# A buckled pinned beam with zero frequency: a wrong attempt and its repair

**The attempt recorded below is wrong.** It concludes that a buckled beam with immovable pinned ends has zero first-mode frequency at every compression beyond threshold. I set down the model, follow the attempt to that answer, and then locate and repair the faulty line.

## Model and conventions

I take a silicon beam of length $L$, width $b$, thickness $h<b$ and density $\rho$, straight and unstressed when the chip is flat. Its section has area $A=bh$, second moment $I=bh^3/12$ and radius of gyration $r=\sqrt{I/A}$. It is a linearly elastic Euler–Bernoulli beam in uniaxial stress, with Young's modulus $E$, and it deflects by $w(x,t)$ in the thickness direction with small slopes. I omit damping, axial inertia and rotary inertia. Primes denote derivatives in $x$ and dots derivatives in time.

I model the flexure hinges as ideal pins with no axial compliance, so $w=w''=0$ at both ends. The stage bends the chip to a radius $R$, and the beam axis lies a distance $z_0$ from the chip's neutral surface, on the concave side. To first order in the chip curvature the pins approach each other by $\varepsilon L$, with $\varepsilon=z_0/R$. The stage then holds them fixed.

I count the axial force $N$ positive in compression. With axial displacement $u$ it is $N=-EA\,(u'+w'^2/2)$, and without axial inertia it is uniform along the beam. Averaging over the length with $u(L)-u(0)=-\varepsilon L$ gives

$$N=P-\frac{EA}{2L}\int_0^L w'^2\,dx,\qquad P=EA\,\varepsilon. \tag{1}$$

The transverse motion obeys

$$\rho A\,\ddot w+EI\,w''''+N\,w''=0. \tag{2}$$

I define

$$k=\frac{\pi}{L},\qquad P_c=EIk^2,\qquad \omega_0^2=\frac{EIk^4}{\rho A}.$$

By the first mode I mean the shape $w=q(t)\sin kx$. For this shape Eq. (1) becomes

$$N=P-\frac{EAk^2q^2}{4}=P-P_c\,\frac{q^2}{4r^2}, \tag{3}$$

and Eq. (2) reduces to $\ddot q+\omega_0^2(1-N/P_c)\,q=0$, that is,

$$\ddot q+\omega_0^2\left(1-\frac{P}{P_c}+\frac{q^2}{4r^2}\right)q=0. \tag{4}$$

All frequencies below belong to infinitesimal vibrations about a static solution.

## The attempt (wrong)

**Step 1.** Linearising Eq. (4) about $q=0$ gives

$$\omega^2=\omega_0^2\left(1-\frac{P}{P_c}\right), \tag{5}$$

so the straight beam is unstable for $P>P_c$.

**Step 2.** Beyond that threshold Eq. (4) has two further static solutions, $q=\pm q_s$, with

$$q_s^2=4r^2\left(\frac{P}{P_c}-1\right). \tag{6}$$

**Step 3.** Linearising about either of them gives

$$\omega^2=\omega_0^2\left(1-\frac{P}{P_c}+\frac{3q_s^2}{4r^2}\right)=2\omega_0^2\left(\frac{P}{P_c}-1\right). \tag{7}$$

**Step 4.** A static solution with $q\neq0$ requires $1-N/P_c=0$. The buckled beam therefore carries the force $N_s=P_c$, however far I bend the chip within the model.

**Step 5.** I read the load in Eq. (7) as the force that the beam actually carries, and substitute $P\to N_s=P_c$:

$$\omega^2=2\omega_0^2\left(\frac{P_c}{P_c}-1\right)=0\qquad\textbf{(wrong).}$$

## The symptom

The same substitution in Eq. (6) gives $q_s=0$, although Step 4 required $q_s\neq0$. Nor can I retreat to a straight beam: by Eq. (3) it would carry $EA\varepsilon$, which exceeds $P_c$ beyond threshold. The attempt contradicts itself.

The elastic energy shows what the zero frequency misses. Setting $N=P_c$ in Eq. (3) fixes the rise directly from the imposed strain:

$$q_s^2=\frac{4(\varepsilon-\varepsilon_c)}{k^2},\qquad \varepsilon_c=k^2r^2.$$

The fixed pins do no work, so the potential energy is the sum of the bending and axial parts,

$$U(q)=\frac{P_ck^2L}{4}\,q^2+\frac{N^2L}{2EA}.$$

I insert $N=P_c-EAk^2(q^2-q_s^2)/4$. The terms linear in $q^2-q_s^2$ cancel, leaving

$$U(q)-U(q_s)=\frac{EAk^4L}{32}\left(q^2-q_s^2\right)^2. \tag{8}$$

This is a double well whose curvature at either minimum is

$$K=U''(q_s)=\frac{EAk^4L}{4}\,q_s^2. \tag{9}$$

The curvature is positive for any nonzero rise. A beam of finite mass in such a well cannot have zero frequency.

## The faulty line

Steps 1 to 4 are correct. The fault is the substitution $P\to N_s$ in Step 5.

By Eq. (1), $P=EA\varepsilon$ is the **blocked load**: the force that the beam would carry if it were kept straight between the displaced pins. The stage sets it, and it keeps growing with chip curvature after buckling. The actual force $N$ is the blocked load minus the relief gained by bowing. In the straight state the two coincide, so confusing them leaves Eq. (5) unharmed. In the buckled state they differ by $P-P_c$, the very quantity to which Eq. (7) is proportional.

## The mended derivation

I now keep $P$ and $N$ apart and allow a perturbation of any shape. I write $w=w_s+\eta$ with $w_s=q_s\sin kx$, and $N=P_c+\delta N$. At fixed $P$, Eqs. (1) and (2) give to first order

$$\delta N=-\frac{EA}{L}\int_0^L w_s'\,\eta'\,dx,$$

$$\rho A\,\ddot\eta+EI\,\eta''''+P_c\,\eta''+\delta N\,w_s''=0. \tag{10}$$

I expand $\eta=\sum_{n\ge1}a_n(t)\sin nkx$. Orthogonality of the cosines removes every term with $n\ge2$ from the integral, so

$$\delta N=-\frac{EAk^2q_s}{2}\,a_1.$$

For $n=1$ the bending term and the static force term of Eq. (10) cancel, because $EIk^4-P_ck^2=0$. This cancellation is the zero that I obtained in the attempt. The last term of Eq. (10) survives:

$$\rho A\,\ddot a_1+\frac{EAk^4q_s^2}{2}\,a_1=0.$$

The whole restoring force thus comes from the oscillation of the axial force about $P_c$. A larger rise lengthens the centre line and lowers the compression, and the bending stiffness then pulls the beam back. The frequency is $\omega^2=\omega_0^2q_s^2/(2r^2)$, which equals the curvature $K$ of Eq. (9) divided by the modal mass $\rho AL/2$. With Eq. (6) the result is

$$\boxed{\;\omega^2=\begin{cases}\omega_0^2\,(1-P/P_c), & P<P_c,\\[2pt] 2\omega_0^2\,(P/P_c-1), & P>P_c,\end{cases}\qquad P=EA\,\frac{z_0}{R}.\;} \tag{11}$$

The squared frequency falls to zero at threshold and then rises with a slope twice as steep.

The attempt and Eq. (11) part at $P=P_c$, where the attempt stays at zero while the mended result climbs again as the buckled beam stiffens. Below threshold the two coincide, because the straight beam carries the whole blocked load. I plot both as $\omega^2/\omega_0^2$ against $P/P_c$, a form in which the curves do not depend on the beam's dimensions or material.

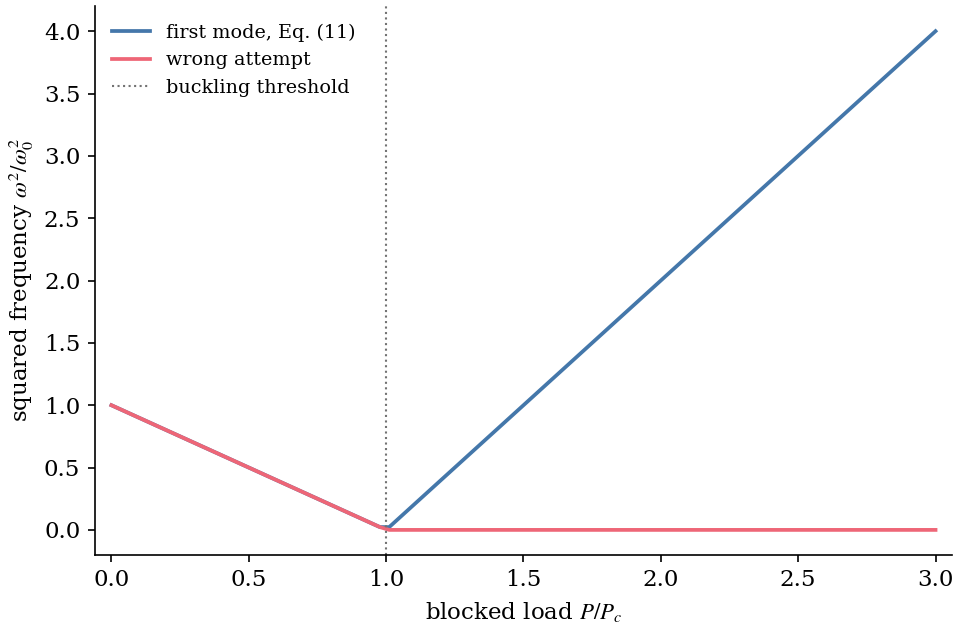

For $n\ge2$ the term in $\delta N$ does not contribute, and Eq. (10) gives $\omega_n^2=n^2(n^2-1)\,\omega_0^2$. These modes do feel just the constant force $P_c$, and their frequencies are independent of further compression. Since $\omega_2^2=12\,\omega_0^2$, the first mode is the lowest mode of the buckled beam for $P_c<P<7P_c$.

## Size of the error

I align the beam with a cubic axis of silicon. The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},$$

which is 130.0 GPa. For the model device I assume $L$ = 400 µm, $b$ = 5 µm, $h$ = 2 µm, $z_0$ = 250 µm and a round density $\rho$ = 2300 kg/m³. The numbers that follow are the model's.

The unloaded frequency $\omega_0/2\pi$ is 42.6 kHz. Buckling sets in at $P_c$ = 26.7 µN, corresponding to a strain of 2.06 × 10⁻⁵ and a chip radius of 12.2 m. The table compares the attempt with Eq. (11), with $f=\omega/2\pi$.

| $R$ (m) | $P/P_c$ | Static $N/P_c$ | Rise (µm) | $f$, wrong attempt (kHz) | $f$, Eq. (11) (kHz) |
|---|---|---|---|---|---|
| 20 | 0.608 | 0.608 | 0 | 26.7 | 26.7 |
| 10 | 1.22 | 1 | 0.536 | 0 | 28.0 |
| 4 | 3.04 | 1 | 1.65 | 0 | 86.1 |
| 2 | 6.08 | 1 | 2.60 | 0 | 136 |

At $R$ = 4 m the blocked load is 81.3 µN, while the beam carries 26.7 µN. Step 5 therefore understates the load by a factor of 3.04. It discards the entire modal stiffness, $K=\pi^2(P-P_c)/L$ = 1.35 N/m, and predicts zero where the model vibrates at 86.1 kHz, or 2.02 times its unloaded frequency. At every compression beyond threshold the error is the whole of the first-mode frequency.